# Frictional correction to the electron Boltzmann relation

For steady, isothermal electrons whose inertia is dropped, the density $n$ and the potential $\phi$ are related by

$$\ln\frac{n}{n_0}=\frac{e(\phi-\phi_0)}{k_BT_e}-F(x),\qquad F(x)=\int_0^x\frac{m\nu u}{k_BT_e}\,dx_1. \tag{1}$$

The Boltzmann relation is this equation without the friction integral $F$, and it holds where $|F|\ll1$.

### 1. Beside the symbols: conventions and premises

An electron has mass $m$ and charge $-e$, with $e>0$. A prime means $d/dx$, and the electric field is $-\phi'$. The mean electron velocity $u$ is signed, positive along $+x$. The subscript 0 marks values at $x=0$. The premises are these.

- **P1.** The state is steady and varies along $x$ alone. There is no magnetic field, and $n>0$.
- **P2.** The electron pressure is isotropic and equals $nk_BT_e$, with uniform $T_e$.
- **P3.** The neutral gas is at rest and exerts a drag $-mn\nu_m u$ per unit volume. This defines the momentum-transfer frequency $\nu_m$.
- **P4.** Ionization creates electrons at the rate $\nu_{iz}n$ per unit volume and adds no momentum. Volume loss, such as attachment, removes them at the rate $\nu_l n$, with $\nu_l$ independent of their velocity.
- **P5.** The inertial term $muu'$ is dropped from the electron force balance.

### 2. Beside $\nu$: which frequency is meant

Under P1 to P4 the balances of particles and momentum are

$$(nu)'=(\nu_{iz}-\nu_l)\,n, \tag{2}$$

$$(mnu^2)'=en\phi'-k_BT_e\,n'-mn\nu_m u-mn\nu_l u. \tag{3}$$

The electric term is positive because the charge $-e$ multiplies the field $-\phi'$. The last term is the momentum carried off by the removed electrons, whose mean velocity is $u$.

The product rule and (2) turn the left side of (3) into

$$mnuu'+mu\,(nu)'=mnuu'+mn(\nu_{iz}-\nu_l)\,u.$$

The terms in $\nu_l$ now cancel between the two sides. Moving the ionization term to the right and dividing by $n$ gives the force balance per electron:

$$muu'=e\phi'-k_BT_e\frac{n'}{n}-m\nu u,\qquad \nu=\nu_m+\nu_{iz}. \tag{4}$$

Ionization therefore counts as friction, since each new electron has to be brought up to the speed of the flow. A loss that is independent of velocity leaves the mean velocity unchanged and does not count.

### 3. Beside the integral sign: what can be integrated

Divide (4) by $k_BT_e$. Because $T_e$ is uniform, it can be taken inside the derivatives, and three of the four terms become total derivatives:

$$(\ln n)'=\left(\frac{e\phi}{k_BT_e}\right)'-\frac{m\nu u}{k_BT_e}-\left(\frac{mu^2}{2k_BT_e}\right)'.$$

Integration from 0 to $x$ gives

$$\ln\frac{n}{n_0}=\eta-F-K,\qquad \eta=\frac{e(\phi-\phi_0)}{k_BT_e},\qquad K=\frac{m(u^2-u_0^2)}{2k_BT_e}. \tag{5}$$

Premise P5 removes $K$, and what remains is (1). The frequency $\nu$ may depend on $x$. No property of the ions has entered, so (1) holds with or without negative ions.

Inertia and friction both contain the electron mass, but dropping one does not remove the other. By (4) their ratio is $u'/\nu$, which does not contain $m$. The quantity $k_BT_eF$ is the work done against the drag $m\nu u$ per electron along the path from 0 to $x$.

### 4. Beside "much less than one": which error is bounded

Let $n_B=n_0e^{\eta}$ be the Boltzmann density for the actual potential. Let $\phi_B=\phi_0+(k_BT_e/e)\ln(n/n_0)$ be the Boltzmann potential for the actual density. Equation (1) then says

$$\frac{n}{n_B}=e^{-F},\qquad \phi-\phi_B=\frac{k_BT_e}{e}\,F. \tag{6}$$

Comparing the exponential series term by term gives $|e^{-F}-1|\le e^{|F|}-1$. The relative error $|n/n_B-1|$ is thus at most $\epsilon$ wherever $|F|\le\ln(1+\epsilon)$. The absolute value is needed because $F$ can have either sign. At $x>0$, the density lies below $n_B$ if $u>0$ along the whole path from 0 to $x$, and above $n_B$ if $u<0$ along that path.

Define the diffusion coefficient $D_e=k_BT_e/(m\nu)$, the thermal speed $v_T=\sqrt{k_BT_e/m}$ and the collision length $\lambda=v_T/\nu$. Then

$$F=\int_0^x\frac{u}{D_e}\,dx_1=\int_0^x\frac{u}{v_T}\,\frac{dx_1}{\lambda}. \tag{7}$$

Each collision length contributes the local ratio of drift speed to thermal speed. A plasma many collision lengths wide can therefore have a small $F$ if its drift is slow enough.

Slow drift is not sufficient by itself. For a current through a region of uniform density, (1) gives $F=\eta$: friction balances the whole electric force. The Boltzmann relation then fails once the potential difference reaches the order of $k_BT_e/e$, however slow the drift.

### 5. Beside $u$: what ambipolar wall loss supplies

Equation (1) does not determine $u$. To evaluate $F$, add three premises.

- **A1.** The plasma is a quasi-neutral slab, symmetric about $x=0$, with one species of singly charged positive ion, of mass $M$, and no negative ions. Charges are created in pairs and lost at the walls, so $\nu_l=0$.
- **A2.** The ions have a uniform temperature $T_i$ and a friction frequency $\nu_i$ that includes the ionization term, as in (4). Their inertia is kept.
- **A3.** The frequencies $\nu$, $\nu_i$ and $\nu_{iz}$ are positive and independent of $x$.

Ions and electrons obey (2) with the same source, so the difference of their fluxes is constant. By symmetry both fluxes vanish at $x=0$, and so they are equal everywhere. Equal densities then imply a common velocity $u$. The ion counterpart of (4) is

$$Muu'=-e\phi'-k_BT_i\frac{n'}{n}-M\nu_i u. \tag{8}$$

Add this to (4), whose left side is zero by P5. The field cancels, and division by $M$ leaves

$$uu'=-c_s^2\frac{n'}{n}-\nu_a u,\qquad c_s^2=\frac{k_B(T_e+T_i)}{M},\qquad \nu_a=\nu_i+\frac{m}{M}\nu. \tag{9}$$

Write $w=u/c_s$ and integrate from the midplane, where $w=0$:

$$\ln\frac{n_0}{n}=\frac{w^2}{2}+\frac{\nu_a}{c_s^2}\int_0^x u\,dx_1. \tag{10}$$

With $\nu$ constant, the same integral of $u$ appears in (7). Eliminating it gives

$$F=\delta\left(\ln\frac{n_0}{n}-\frac{w^2}{2}\right),\qquad \delta=\frac{m\nu c_s^2}{k_BT_e\,\nu_a}. \tag{11}$$

### 6. Beside $\delta$: the parameter that sets the size

Introduce the mobilities $\mu_e=e/(m\nu)$ and $\mu_i=e/(M\nu_i)$, and the ambipolar diffusion coefficient $D_a=c_s^2/\nu_a$. Substitution in (11) yields

$$\delta=\frac{D_a}{D_e}=\left(1+\frac{T_i}{T_e}\right)\frac{m\nu}{M\nu_i+m\nu}=\left(1+\frac{T_i}{T_e}\right)\frac{\mu_i}{\mu_e+\mu_i}. \tag{12}$$

Both species move at the same velocity, so they share the total drag in the ratio $m\nu:M\nu_i$. Apart from the temperature factor, $\delta$ is the electrons' share.

Putting (11) into (1) gives the corrected relation between potential and density:

$$\eta=(1-\delta)\ln\frac{n}{n_0}-\frac{\delta w^2}{2}. \tag{13}$$

For $w\le1$ the last term is at most $\delta/2$ in size. Up to that term, $e(\phi-\phi_0)$ is linear in $\ln(n/n_0)$ with slope $(1-\delta)k_BT_e$, in place of the Boltzmann slope $k_BT_e$.

### 7. Beside the upper limit: where the integral stops

By (11), a small $\delta$ gives a small $F$ provided that $\ln(n_0/n)$ stays bounded. The density at the plasma edge is therefore needed.

Equation (2) gives $n'/n=(\nu_{iz}-u')/u$. Insert this in (9) and multiply by $u$:

$$(c_s^2-u^2)\,u'=c_s^2\nu_{iz}+\nu_a u^2.$$

With $\xi=\nu_a x/c_s$ and $b=\sqrt{\nu_a/\nu_{iz}}$, this becomes

$$\frac{d\xi}{dw}=\frac{b^2(1-w^2)}{1+b^2w^2}=\frac{1+b^2}{1+b^2w^2}-1. \tag{14}$$

The last term of (10) equals $\int w\,d\xi$, and $F=\delta\int w\,d\xi$. Integrating (14) from $w=0$, first as it stands and then multiplied by $w$, gives

$$\xi=\left(b+\frac1b\right)\arctan(bw)-w,\qquad F=\delta\left[\frac{1+b^2}{2b^2}\ln(1+b^2w^2)-\frac{w^2}{2}\right]. \tag{15}$$

Comparison with (11) gives the density:

$$\frac{n}{n_0}=(1+b^2w^2)^{-(1+b^2)/(2b^2)}. \tag{16}$$

By (14), $\xi$ has its maximum at $w=1$. There $u'$ diverges, and the quasi-neutral solution cannot be continued to larger $x$. As the boundary condition for an absorbing wall, place the plasma edge $x=L$ at this point. The results apply to $0\le x\le L$, which excludes the sheath. The condition reads

$$\Lambda\equiv\frac{\nu_aL}{c_s}=\left(b+\frac1b\right)\arctan b-1. \tag{17}$$

The right side is the integral of (14) over $0\le w\le1$. Its integrand increases with $b$, and the integral runs from 0 to infinity as $b$ does. Equation (17) thus has one root $b$ for a given $\Lambda$, and a steady state requires $\nu_{iz}=\nu_a/b^2$. Since $\nu$ and $\nu_i$ include the ionization term, the root is admissible provided that this $\nu_{iz}$ exceeds neither of them.

Since $u>0$ for $x>0$, the friction integral grows outward and is largest at the edge:

$$F_s=\delta\left[\frac{1+b^2}{2b^2}\ln(1+b^2)-\frac12\right]. \tag{18}$$

The Boltzmann relation holds across the whole quasi-neutral slab when $F_s\ll1$.

### 8. Beside the pressure: why more collisions change little

As $\Lambda\to\infty$, (17) gives $b/\Lambda\to2/\pi$, and the bracket in (18) approaches $\ln b-\tfrac12$. Hence

$$F_s\simeq\delta\left(\ln\frac{2\Lambda}{\pi}-\frac12\right). \tag{19}$$

Let $\nu$ and $\nu_i$ be proportional to the gas density $N$, at fixed temperatures and fixed $L$. Then $N$ cancels from (12), while $\Lambda\propto N$. In this limit, doubling the pressure adds $\delta\ln2$ to $F_s$.

The growth is logarithmic because, by (11), $F_s=\delta\,[\ln(n_0/n_s)-\tfrac12]$, where $n_s$ is the density at the edge, and (16) gives $n_s/n_0\simeq1/b\propto1/N$ for large $b$. Near the midplane $u\simeq\nu_{iz}x$, and in the same limit $\nu_{iz}\simeq\pi^2D_a/(4L^2)\propto1/N$. The product $\nu u$ there is independent of pressure.

### 9. In numbers: a model oxygen strip plasma

Take oxygen at $p=$ 150 Pa between parallel walls, with a quasi-neutral half-width $L=$ 2 cm. The ion is $\mathrm{O_2^+}$, with $M=$ 32 amu, and negative ions are absent by premise A1. The following parameters are assumed, so the results are those of the model:

- a gas and ion temperature $T_g=T_i=$ 500 K;
- an electron temperature given by $k_BT_e=$ 2 eV;
- effective friction coefficients, with the ionization term included, of $\nu/N=$ 5 × 10⁻¹⁴ m³/s and $\nu_i/N=$ 1 × 10⁻¹⁵ m³/s.

The ideal gas law gives $N=p/(k_BT_g)=$ 2.17 × 10²² m⁻³. Then $\nu=$ 1.09 × 10⁹ s⁻¹, $\nu_i=$ 2.17 × 10⁷ s⁻¹ and $c_s=$ 2480 m/s. The collision length is $\lambda=$ 0.546 mm, so the half-width spans 36.6 collision lengths. The ratio $u/v_T$ reaches its largest value, 0.00418, at the edge.

Equation (12) gives $\delta=$ 8.75 × 10⁻⁴. With $\Lambda=$ 175, the root of (17) is $b=$ 113, which requires $\nu_{iz}=$ 1710 s⁻¹. This is below both $\nu$ and $\nu_i$, so the root is admissible. Equations (13), (15) and (16) then give the profile:

| $x/L$ | $u/c_s$ | $n/n_0$ | $\phi_0-\phi$ (V) | $F$ |
|---|---|---|---|---|
| 1/2 | 0.00871 | 0.713 | 0.675 | 2.96 × 10⁻⁴ |
| 9/10 | 0.0508 | 0.172 | 3.52 | 0.00154 |
| 1 | 1 | 0.00886 | 9.45 | 0.00370 |

The limiting form (19) gives 0.00369 for the last entry, within one percent of (18). The inertial term of (5), evaluated on this solution at the edge, is $K=(m/2M)(1+T_i/T_e)=$ 8.76 × 10⁻⁶. This is less than one hundredth of $F_s$, so dropping inertia while keeping friction is consistent.

By (6), friction reduces the potential drop from midplane to edge by 7.39 mV, from a Boltzmann value of 9.45 V. At given potential, the electron density lies below the Boltzmann density by at most 0.369 percent anywhere in the quasi-neutral slab.

The edge value $F_s$ grows only slowly with pressure and stays far below one over the whole range plotted, with $L=$ 2 cm and the temperatures, $\nu/N$ and $\nu_i/N$ held at the values above. The full result (18) lies above the limiting form (19) at low pressure and approaches it as $p$ rises. On the logarithmic pressure axis the limiting form is a straight line, along which each doubling of $p$ adds $\delta\ln2=$ 6.06 × 10⁻⁴ to $F_s$.

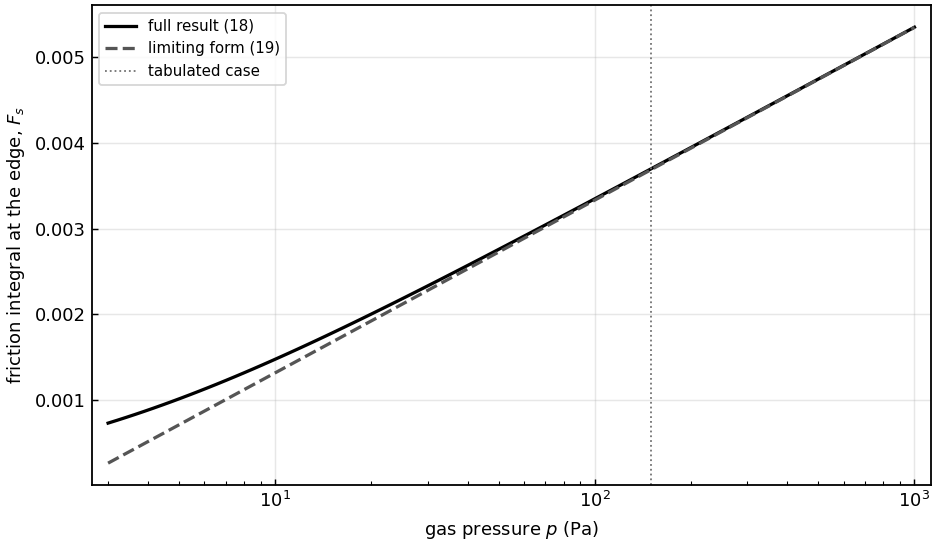

